ACOUSTIC VELOCITIES OF A HEXAGONAL CRYSTAL: NOTES IN THE MARGIN

The line under comment. Let θ be the angle between the wave normal and the hexagonal axis, s = sin θ, c = cos θ, ρ the mass density and v the phase speed. One acoustic mode is a pure shear wave with

ρv² = C66 s² + C44 c², C66 = (C11 − C12)/2.

The other two vibrate in the plane of the wave normal and the axis (the sagittal plane) and obey

2ρv² = C11 s² + C33 c² + C44 ± √{ [(C11 − C44)s² − (C33 − C44)c²]² + (C13 + C44)² sin² 2θ }.

Each note below takes up one assertion on the way to these formulas and supplies the steps behind it.

Note 1. "In the long-wavelength limit the crystal is an elastic continuum."

This is the starting premise, and it has five parts.

(a) The acoustic displacement of the lattice is described by a smooth field u(r, t) that obeys linear elasticity.
(b) The crystal is homogeneous, unbounded and free of initial stress.
(c) No macroscopic electric field accompanies the strain, so there is no piezoelectric contribution.
(d) Dissipation is left out.
(e) The elastic energy is positive for every nonzero strain.

Conventions: z lies along the hexagonal axis, x and y in the basal plane. The strain is e_ij = (∂_i u_j + ∂_j u_i)/2. The Voigt indices 1 to 6 stand for xx, yy, zz, yz, xz, xy, and the Voigt shear strains carry a factor 2, for example e_5 = 2e_xz. The energy per volume is W = ½ Σ C_IJ e_I e_J, with C_IJ = C_JI.

Note 2. "Hexagonal symmetry leaves five constants."

A hexagonal point group contains either a rotation by π/3 about z or that rotation followed by inversion. Inversion leaves every strain component unchanged. In both cases, therefore, W must be unchanged when the strain is rotated by π/3 about z.

To use this, combine the strains into quantities that acquire a mere phase factor under a rotation by φ about z:

e_xx + e_yy and e_zz: factor 1
P = e_xz + i e_yz: factor exp(iφ)
Q = e_xx − e_yy + 2i e_xy: factor exp(2iφ)

The conjugates P* and Q* acquire the conjugate factors. These six combinations are linearly independent, so W can be written as a quadratic polynomial in them. Each product of two of them acquires a factor exp(iMφ), where M is an integer between −4 and 4. At φ = π/3 this factor equals 1 when M is a multiple of 6, which in the available range means M = 0. The products are independent functions of the strain, so every product with M ≠ 0 must have coefficient zero.

Five products have M = 0: (e_xx + e_yy)², (e_xx + e_yy)e_zz, e_zz², PP* and QQ*. Hence, with five real coefficients,

W = ½{ A(e_xx + e_yy)² + 2B(e_xx + e_yy)e_zz + D e_zz² + 4G(e_xz² + e_yz²) + H[(e_xx − e_yy)² + 4e_xy²] }.

Note 3. "C66 is not independent."

Compare the last expression with the Voigt form, term by term:

e_xx²: C11 = A + H
e_xx e_yy: C12 = A − H
e_xx e_zz: C13 = B
e_zz²: C33 = D
(2e_xz)² and (2e_yz)²: C44 = C55 = G
(2e_xy)²: C66 = H

Subtracting the second relation from the first gives 2H = C11 − C12, that is C66 = (C11 − C12)/2. The reason is visible in Q: a basal shear e_xy and a basal stretch difference e_xx − e_yy are the imaginary and real parts of one quantity, and W contains its squared modulus alone.

The same expression gives the stability conditions implied by premise (e). The shear terms require C44 > 0 and C11 > C12. The remaining quadratic form in e_xx + e_yy and e_zz is positive when A > 0 and AD > B², that is when C11 + C12 > 0 and (C11 + C12)C33 > 2C13².

Note 4. "Without loss of generality the wave travels in the xz plane."

Every product that survived in Note 2 has M = 0, so its factor is 1 for any angle φ, not just for π/3. The elastic energy is thus unchanged by every rotation about z. Given any wave normal n, the x axis may be turned about z until n = (s, 0, c), with 0 ≤ θ ≤ π/2, and the constants keep their values. Reversing n changes no speed, because the equations of motion below contain second derivatives alone; this covers the normals with θ > π/2.

Note 5. "The stresses follow from the energy."

The work done per volume in a small change of strain is δW = Σ σ_ij δe_ij, summed over all i and j. A shear component occurs twice in this sum, as xz and as zx. Therefore σ_xx = ∂W/∂e_xx, while σ_xz = ½ ∂W/∂e_xz when e_xz and e_zx are treated as one variable.

For the wave of Note 4 nothing depends on y. Then e_yy = 0, and the stresses needed are

σ_xx = C11 ∂_x u_x + C13 ∂_z u_z
σ_zz = C13 ∂_x u_x + C33 ∂_z u_z
σ_xz = C44(∂_z u_x + ∂_x u_z)
σ_yz = C44 ∂_z u_y
σ_xy = C66 ∂_x u_y

Note 6. "Newton's law gives three wave equations, one of which separates."

Momentum balance reads ρ ∂²u_i/∂t² = Σ_j ∂_j σ_ij. Inserting the stresses gives

ρ ∂_t² u_x = C11 ∂_x² u_x + C44 ∂_z² u_x + (C13 + C44) ∂_x∂_z u_z
ρ ∂_t² u_z = C44 ∂_x² u_z + C33 ∂_z² u_z + (C13 + C44) ∂_x∂_z u_x
ρ ∂_t² u_y = C66 ∂_x² u_y + C44 ∂_z² u_y

The sum C13 + C44 has two sources. In the first equation, C13 comes from the normal stress σ_xx, which responds to a stretch along z. C44 comes from the shear stress σ_xz, which responds to the slope ∂_x u_z. Both end up multiplying the same mixed derivative.

The displacement u_y appears in the third equation alone, and that equation contains no other component. A wave polarised along y is therefore a solution by itself. Its displacement is perpendicular to n, so it is a pure shear wave at every θ.

Note 7. "Insert a plane wave."

Put u = p cos[q(sx + cz − vt)], with a constant vector p and wave number q. Acting on this field, ∂_x² gives the factor −q²s², ∂_z² gives −q²c², ∂_x∂_z gives −q²sc, and ∂_t² gives −q²v². Every term carries −q², which cancels. The speed v therefore depends on direction but not on q, and the angular frequency is ω = vq.

The y equation becomes the first part of the result:

ρv² = C66 s² + C44 c².

The other two become an eigenvalue problem, Γp = ρv² p, for p = (p_x, p_z), with

Γxx = C11 s² + C44 c²
Γzz = C44 s² + C33 c²
Γxz = Γzx = (C13 + C44) sc

Note 8. "Diagonalise the two-by-two matrix."

Form the sum, the difference and twice the off-diagonal element:

T = Γxx + Γzz = C11 s² + C33 c² + C44
Δ = Γxx − Γzz = (C11 − C44)s² − (C33 − C44)c²
2Γxz = (C13 + C44) sin 2θ

In T, the constant C44 stands without an angular factor because it is multiplied by c² + s² = 1. In the last line, 2sc = sin 2θ.

Let R = √(Δ² + 4Γxz²). If R > 0, there is an angle ψ with cos 2ψ = Δ/R and sin 2ψ = 2Γxz/R, because the squares of these two ratios add up to 1. Then

Γxx = ½(T + R cos 2ψ), Γzz = ½(T − R cos 2ψ), Γxz = ½R sin 2ψ.

Apply Γ to the vector (cos ψ, sin ψ). The part proportional to R gives

x: cos 2ψ cos ψ + sin 2ψ sin ψ = cos ψ
z: sin 2ψ cos ψ − cos 2ψ sin ψ = sin ψ

each times R/2. So (cos ψ, sin ψ) is an eigenvector with eigenvalue (T + R)/2. The same calculation for (−sin ψ, cos ψ) returns that vector with the opposite sign of R, so its eigenvalue is (T − R)/2. If R = 0, Γ is T/2 times the unit matrix, and both eigenvalues equal T/2. In every case

2ρv² = T ± R,

which is the second part of the result once T and R are written out.

Note 9. "The velocities are real."

The minus sign in T − R calls for a proof that the lower root is positive. A plane wave with normal n and polarisation p has a strain proportional to ε_ij = (n_i p_j + n_j p_i)/2. Inserting ε into the energy gives

2W(ε) = Γxx p_x² + 2Γxz p_x p_z + Γzz p_z² + (C66 s² + C44 c²) p_y².

If ε vanished, then n·εn = n·p would be zero, and εn = ½[p + n(n·p)] = ½p would be zero as well. A nonzero p thus has a nonzero strain, and premise (e) makes the right-hand side positive. For a unit eigenvector p the right-hand side equals ρv². All three values of ρv² are therefore positive.

Note 10. "The plus sign belongs to the longitudinal wave."

This needs a condition. At θ = 0 the root is R = |C33 − C44|, and the two sagittal values of ρv² are C33, for displacement along z, and C44, for displacement along x. The plus sign selects the larger of them, which is the longitudinal one if C33 > C44. At θ = π/2 the values are C11 and C44, and the corresponding condition is C11 > C44.

Between these directions the displacement is in general neither parallel nor perpendicular to n. Let δ be the angle by which the polarisation of the upper mode is turned from n towards the hexagonal axis, and let m = (−c, 0, s) be the unit vector perpendicular to n on that side. The upper eigenvector is n cos δ + m sin δ, the lower one −n sin δ + m cos δ. Expanding Γ in its eigenvectors gives m·Γn = R sin δ cos δ. Direct multiplication gives

m·Γn = sc[(C33 − C13 − 2C44)c² − (C11 − C13 − 2C44)s²].

Equating the two expressions,

R sin 2δ = sin 2θ [(C33 − C13 − 2C44)c² − (C11 − C13 − 2C44)s²].

The modes are called quasi-longitudinal and quasi-transverse according to whether the polarisation makes an angle below or above π/4 with the line of n. The upper mode is quasi-longitudinal when |δ| < π/4. Where the square bracket vanishes and R > 0, one sagittal mode is purely longitudinal and the other purely transverse.

Note 11. "C13 is found from an oblique wave."

At θ = 0 and θ = π/2 the factor sin 2θ removes C13 from all three speeds. At an oblique angle, either sagittal speed gives

(C13 + C44)² = [(2ρv² − T)² − Δ²] / sin² 2θ,

where T and Δ contain no C13. The speeds fix the square of C13 + C44, not its sign. The polarisation fixes the sign, because sin 2ψ changes sign together with C13 + C44.

Note 12. "The isotropic solid is a special case."

Set C11 = C33 = λ + 2μ, C12 = C13 = λ and C44 = μ, where λ and μ are the Lamé constants. Then C66 = μ, and the pure shear wave has ρv² = μ. For the sagittal modes T = λ + 3μ, Δ = −(λ + μ)cos 2θ and 2Γxz = (λ + μ)sin 2θ. With λ + μ > 0 this gives R = λ + μ at every angle. The two roots are ρv² = λ + 2μ and ρv² = μ, and the dependence on θ has disappeared.

Note 13. "Put in numbers": a model hexagonal metal.

Take a model single-crystal hexagonal metal and treat it as unbounded. Its assumed parameters are

C11 = 300 GPa
C12 = 100 GPa
C13 = 80 GPa
C33 = 350 GPa
C44 = 90 GPa
ρ = 9000 kg/m³

They satisfy the stability conditions of Note 3 and both conditions of Note 10. The wave normal is given as θ = 40° from the hexagonal axis.

Pure shear mode. C66 = 100 GPa, so ρv² = 94.1 GPa and v = 3.23 km/s.

Sagittal modes. The ingredients are

T = 419 GPa
Δ = −65.8 GPa
2Γxz = 167 GPa
R = 180 GPa

The upper root is ρv² = (T + R)/2 = 300 GPa, with v = 5.77 km/s. The lower root is ρv² = (T − R)/2 = 120 GPa, with v = 3.65 km/s.

The upper mode is polarised at δ = 5.7° from the wave normal, on the side of the hexagonal axis, and is therefore quasi-longitudinal. The pure shear mode is the slowest of the three in this direction.

The step from ρv² to v, taken above at θ = 40°, is repeated in the figure for every direction from the hexagonal axis to the basal plane, with the elastic constants and density of the model metal held fixed. The pure shear and lower sagittal speeds coincide on the axis, and the lower sagittal mode is then the faster of the two until the curves cross on the way to the basal plane. Beyond the crossing the lower sagittal mode is the slowest of the three, while the upper sagittal mode remains the fastest throughout.

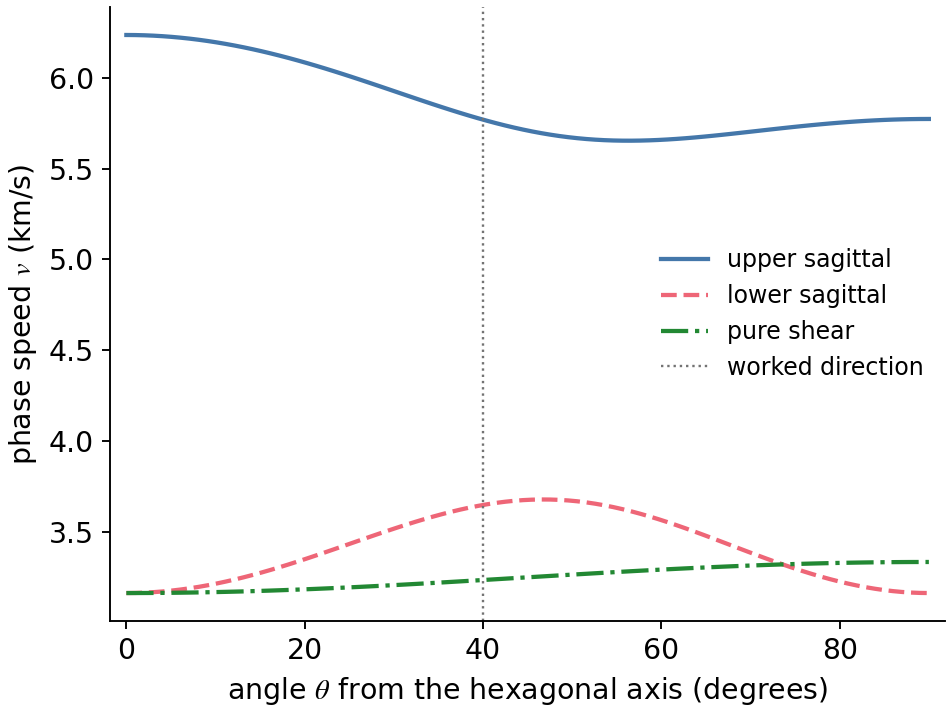

For a given wavelength of 100 nm, the relation ω = vq means a frequency v divided by the wavelength. The three acoustic phonons of the model then have frequencies of 32.3 GHz (pure shear), 36.5 GHz (lower sagittal) and 57.7 GHz (upper sagittal).